# Constant-Q contours on the Smith chart

Dear Marta,

On a Smith chart, the impedances $Z=R+jX$ that share one ratio $|X|/R=Q$ lie on two circular arcs running from the short-circuit point to the open-circuit point. The seven problems below derive these arcs, show which region they enclose, and turn them into bias voltages for a varactor-tuned network at 1 GHz whose node Q is swept from 1 to 5.

**Conventions.** Time dependence is $e^{j\omega t}$, so an inductive reactance is positive. The reference resistance $Z_0$ is real and positive, and

$$z=\frac{Z}{Z_0}=r+jx,\qquad \Gamma=\frac{z-1}{z+1}=u+jv .$$

I take $R>0$ and $Q>0$. The node Q is $|X|/R=|x|/r$ for the impedance seen from a node towards the load.

## Problem 1: From the reflection plane back to impedance

Express $r$ and $x$ through $u$ and $v$. Which points $\Gamma$ belong to $r>0$?

**Solution.** Solving the definition of $\Gamma$ for $z$ gives $z=(1+\Gamma)/(1-\Gamma)$. Multiply numerator and denominator by $1-\Gamma^*$. The numerator becomes

$$(1+\Gamma)(1-\Gamma^*)=1-|\Gamma|^2+\Gamma-\Gamma^*=1-u^2-v^2+2jv,$$

and the denominator becomes $D=(1-u)^2+v^2$. Hence

$$r=\frac{1-u^2-v^2}{D},\qquad x=\frac{2v}{D}.$$

For finite $z$ we have $\Gamma\neq1$ and therefore $D>0$. So $r>0$ holds precisely inside the unit circle, and $x$ has the sign of $v$: inductive impedances fill the upper half of the disc, capacitive ones the lower half.

## Problem 2: The two arcs

Find the curves in the $\Gamma$ plane on which $|x|/r=Q$.

**Solution.** The common denominator $D$ cancels in the ratio:

$$\frac{|x|}{r}=\frac{2|v|}{1-u^2-v^2}=Q .$$

Take $X>0$ first, so that $|v|=v$. Then $u^2+v^2+2v/Q=1$, and adding $1/Q^2$ to both sides completes the square:

$$u^2+\left(v+\frac1Q\right)^2=1+\frac1{Q^2}\qquad(X>0).$$

For $X<0$ we have $|v|=-v$, and the same steps give

$$u^2+\left(v-\frac1Q\right)^2=1+\frac1{Q^2}\qquad(X<0).$$

The centres are $(0,-1/Q)$ for $X>0$ and $(0,+1/Q)$ for $X<0$. Both radii are $\sqrt{1+1/Q^2}$. The centre thus sits on the opposite side of the real axis from the arc it serves.

Setting $v=0$ gives $u=\pm1$, so both circles pass through $\Gamma=+1$ and $\Gamma=-1$. On the first circle $1-|\Gamma|^2=2v/Q$, so its part inside the unit disc is the part with $v>0$. Every point of that part has $r>0$ and $x/r=Q$, by Problem 1. The contour for $X>0$ is therefore this upper arc without its endpoints, and the contour for $X<0$ is its mirror image in the real axis.

## Problem 3: Three points and an angle for drawing

Let $\theta=\arctan Q$. Find the direction in which the upper arc leaves $\Gamma=-1$, and find its highest point.

**Solution.** Run along the contour with $z=t(1+jQ)$, $t>0$. As $t\to0$, $\Gamma\to-1$ (short circuit); as $t\to\infty$, $\Gamma\to+1$ (open circuit). The derivative is

$$\frac{d\Gamma}{dt}=\frac{2(1+jQ)}{(z+1)^2}\;\longrightarrow\;2(1+jQ)\qquad(t\to0),$$

so the arc leaves $-1$ at the angle $\theta$ above the real axis.

The centre lies on $u=0$, so the highest point is $\Gamma=jh$ with

$$h=\sqrt{1+\frac1{Q^2}}-\frac1Q=\frac{\sec\theta-1}{\tan\theta}=\frac{1-\cos\theta}{\sin\theta}=\tan\frac\theta2 .$$

There $z=(1+jh)/(1-jh)$ has modulus 1 and phase $2\arctan h=\theta$, so the highest point is the impedance with $|Z|=Z_0$. The points $-1$, $jh$ and $+1$ fix the arc. As $Q\to0$, $h\to0$ and the arc flattens onto the real axis. As $Q\to\infty$, $h\to1$ and it approaches the upper half of the unit circle.

## Problem 4: The region below a given node Q

Where do the impedances with $|X|/R\le Q$ lie, and does the answer change if the node is described by its admittance?

**Solution.** For $r>0$, Problem 1 turns $|x|\le Qr$ into $2|v|\le Q(1-u^2-v^2)$. This is equivalent to the pair

$$u^2+\left(v+\frac1Q\right)^2\le1+\frac1{Q^2},\qquad u^2+\left(v-\frac1Q\right)^2\le1+\frac1{Q^2}.$$

The region is the overlap of the two discs, a lens with its tips at $\pm1$, the tips excluded. The overlap stays within the chart, because the pair implies $1-|\Gamma|^2\ge2|v|/Q\ge0$.

The normalised admittance is

$$y=g+jb=\frac1z=\frac{r-jx}{r^2+x^2},$$

so $|b|/g=|x|/r$. A node has the same Q in both descriptions, and one lens serves series and shunt elements alike.

## Problem 5: An L-section on the contour

A load $R_0=Z_0$ is followed by a lossless series branch of net reactance $X=QR_0$ and then by a shunt capacitor. Choose the capacitor so that the input is real. Find the input resistance, the capacitor's susceptance, and the path on the chart.

**Solution.** The series branch moves $z$ from $1$ to $1+jQ$ along the circle $r=1$. At its end

$$\Gamma_n=\frac{jQ}{2+jQ}=\frac{Q^2+2jQ}{Q^2+4},$$

which is where the circle $r=1$ meets the upper arc. The admittance at this node is

$$Y=\frac1{R_0(1+jQ)}=\frac{1-jQ}{R_0(1+Q^2)} .$$

The shunt capacitor must cancel the imaginary part, so

$$B=\frac{Q}{R_0(1+Q^2)},\qquad R_{\rm in}=R_0(1+Q^2).$$

During the series step $|x|/r$ grows from 0 to $Q$. During the shunt step $g$ is constant and $|b|$ falls to zero, so $|b|/g$ falls from $Q$ to 0. The whole path stays in the lens and touches its edge at $\Gamma_n$. Choosing the contour thus fixes the resistance ratio $1+Q^2$.

## Problem 6: Tuning the section, and what detuning does

Build the series branch from a fixed inductor $L$ and a varactor $C_s$, and let a second varactor $C_p$ be the shunt capacitor. All elements are lossless. Put $\lambda=\omega_0L/R_0$ with $\lambda>Q$. Find both capacitances at $\omega_0$. Then, with the biases held, find the slope

$$S=\left|\frac{d\Gamma_{\rm in}}{d(\omega/\omega_0)}\right|_{\omega=\omega_0}$$

of the input reflection coefficient referred to the resistance $R_{\rm in}$.

**Solution.** The conditions $\omega_0L-1/(\omega_0C_s)=QR_0$ and $\omega_0C_p=B$ give

$$C_s=\frac1{\omega_0R_0(\lambda-Q)},\qquad C_p=\frac{Q}{\omega_0R_0(1+Q^2)} .$$

As $Q$ rises, $C_s$ rises. Since $\dfrac{d}{dQ}\dfrac{Q}{1+Q^2}=\dfrac{1-Q^2}{(1+Q^2)^2}$, $C_p$ falls for $Q>1$. The two varactors tune in opposite directions.

With $s=\omega/\omega_0$, the input admittance times $R_{\rm in}$ is

$$y_{\rm in}(s)=jsQ+\frac{1+Q^2}{1+j\left[\lambda s-(\lambda-Q)/s\right]} .$$

At $s=1$ the bracket equals $Q$ and its derivative equals $a=2\lambda-Q$. Because $(1+jQ)^2=(1+Q^2)e^{2j\theta}$,

$$y_{\rm in}'(1)=j\left(Q-a\,e^{-2j\theta}\right).$$

Its squared modulus is

$$Q^2+a^2-2aQ\cos2\theta=(Q+a)^2-4aQ\cos^2\theta=4\lambda^2-\frac{4Q(2\lambda-Q)}{1+Q^2}.$$

From $\Gamma_{\rm in}=(1-y_{\rm in})/(1+y_{\rm in})$ and $y_{\rm in}(1)=1$ follows $\Gamma_{\rm in}'(1)=-y_{\rm in}'(1)/2$, and so

$$S=\sqrt{\lambda^2-\frac{Q(2\lambda-Q)}{1+Q^2}} .$$

If the series branch is instead a lone inductor chosen anew for each $Q$, then $\lambda=Q$ and the slope is $S_L=Q^2/\sqrt{1+Q^2}$.

## Problem 7: The network at 1 GHz, node Q from 1 to 5

Take an assumed load and reference resistance of 50 Ω and an assumed inductor of 50 nH. Both varactors follow the model of a uniformly doped, one-sided junction under reverse bias $V$,

$$C(V)=\frac{C_{j0}}{\sqrt{1+V/\phi}},$$

with an assumed zero-bias capacitance of 3 pF and an assumed built-in potential of 0.7 V. The signal is small enough for $C$ to be set by the bias. Give the contours, the node positions, the biases and the detuning slopes.

**Solution.** Problems 2, 3 and 5 give the geometry of the upper arcs:

| Q | centre $v$ | radius | top $h$ | node $u$ | node $v$ |
|---|---|---|---|---|---|
| 1 | −1 | 1.41 | 0.414 | 0.200 | 0.400 |
| 2 | −0.500 | 1.12 | 0.618 | 0.500 | 0.500 |
| 3 | −0.333 | 1.05 | 0.721 | 0.692 | 0.462 |
| 4 | −0.250 | 1.03 | 0.781 | 0.800 | 0.400 |
| 5 | −0.200 | 1.02 | 0.820 | 0.862 | 0.345 |

The inductor has $\lambda=$ 6.28, which exceeds 5, so $C_s$ is positive throughout the sweep. Inverting the junction law gives $V=\phi\left[(C_{j0}/C)^2-1\right]$. With the capacitances of Problem 6:

| Q | $R_{\rm in}$ (Ω) | $C_s$ (pF) | $V_s$ (V) | $C_p$ (pF) | $V_p$ (V) | $S$ |
|---|---|---|---|---|---|---|
| 1 | 100 | 0.602 | 16.7 | 1.59 | 1.79 | 5.80 |
| 2 | 250 | 0.743 | 10.7 | 1.27 | 3.19 | 5.94 |
| 3 | 500 | 0.970 | 6.00 | 0.955 | 6.21 | 6.05 |
| 4 | 850 | 1.39 | 2.54 | 0.749 | 10.5 | 6.12 |
| 5 | 1300 | 2.48 | 0.324 | 0.612 | 16.1 | 6.17 |

All capacitances lie below $C_{j0}$, so every bias is a reverse bias. To climb from the contour $Q=1$ to the contour $Q=5$, you lower $V_s$ and raise $V_p$ together, following the table.

The plot below shows both biases as continuous functions of the node Q, with the frequency held at 1 GHz, $R_0$ at 50 Ω, $L$ at 50 nH, and the junction parameters at $C_{j0}=$ 3 pF and $\phi=$ 0.7 V. As $Q$ rises, $V_s$ falls ever more slowly and $V_p$ climbs ever more steeply. The two biases are equal at $Q=$ 2.97.

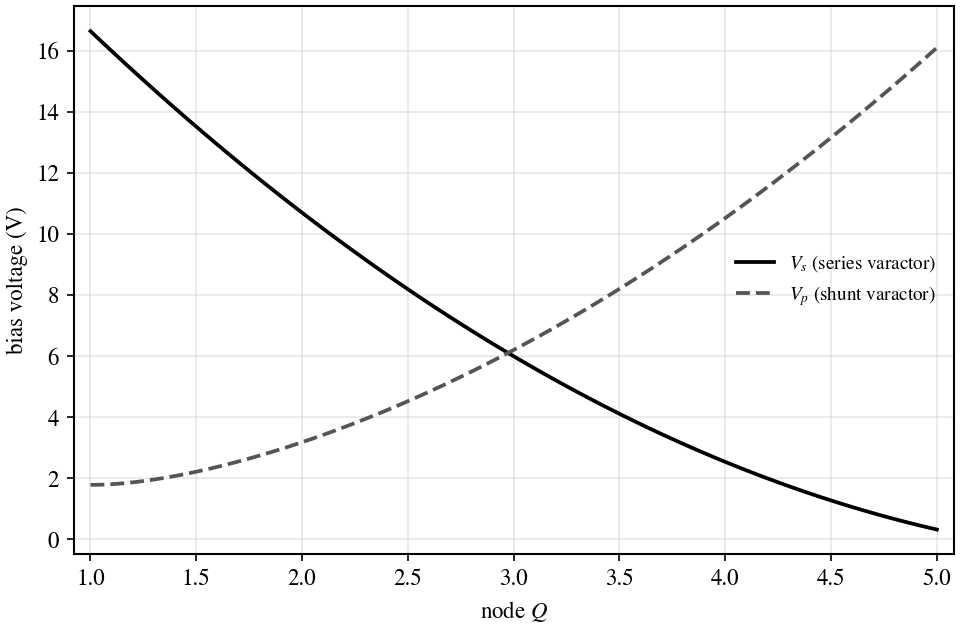

The last column separates node Q from bandwidth. Between the first and last rows $S$ grows by less than a tenth, while a lone inductor chosen anew for each contour would make the slope grow by a factor of 6.93. The difference comes from the fixed inductor, whose reactance is partly cancelled by $C_s$ at $\omega_0$: the cancellation lowers the net reactance but adds to its frequency derivative.

The chart shows the same thing if you plot the point inside the series branch. With $C_s$ next to the load, the impedance between $C_s$ and $L$ is $R_0[1-j(\lambda-Q)]$. Its node Q is $\lambda-Q$, which equals 5.28 when the outer node sits at $Q=1$. That inner point lies on a lower arc, outside the lens for $Q=1$. The lens of Problem 5 therefore bounds the path when the series branch is counted as one element, and the inner point needs a contour of its own.

Yours,

Jonas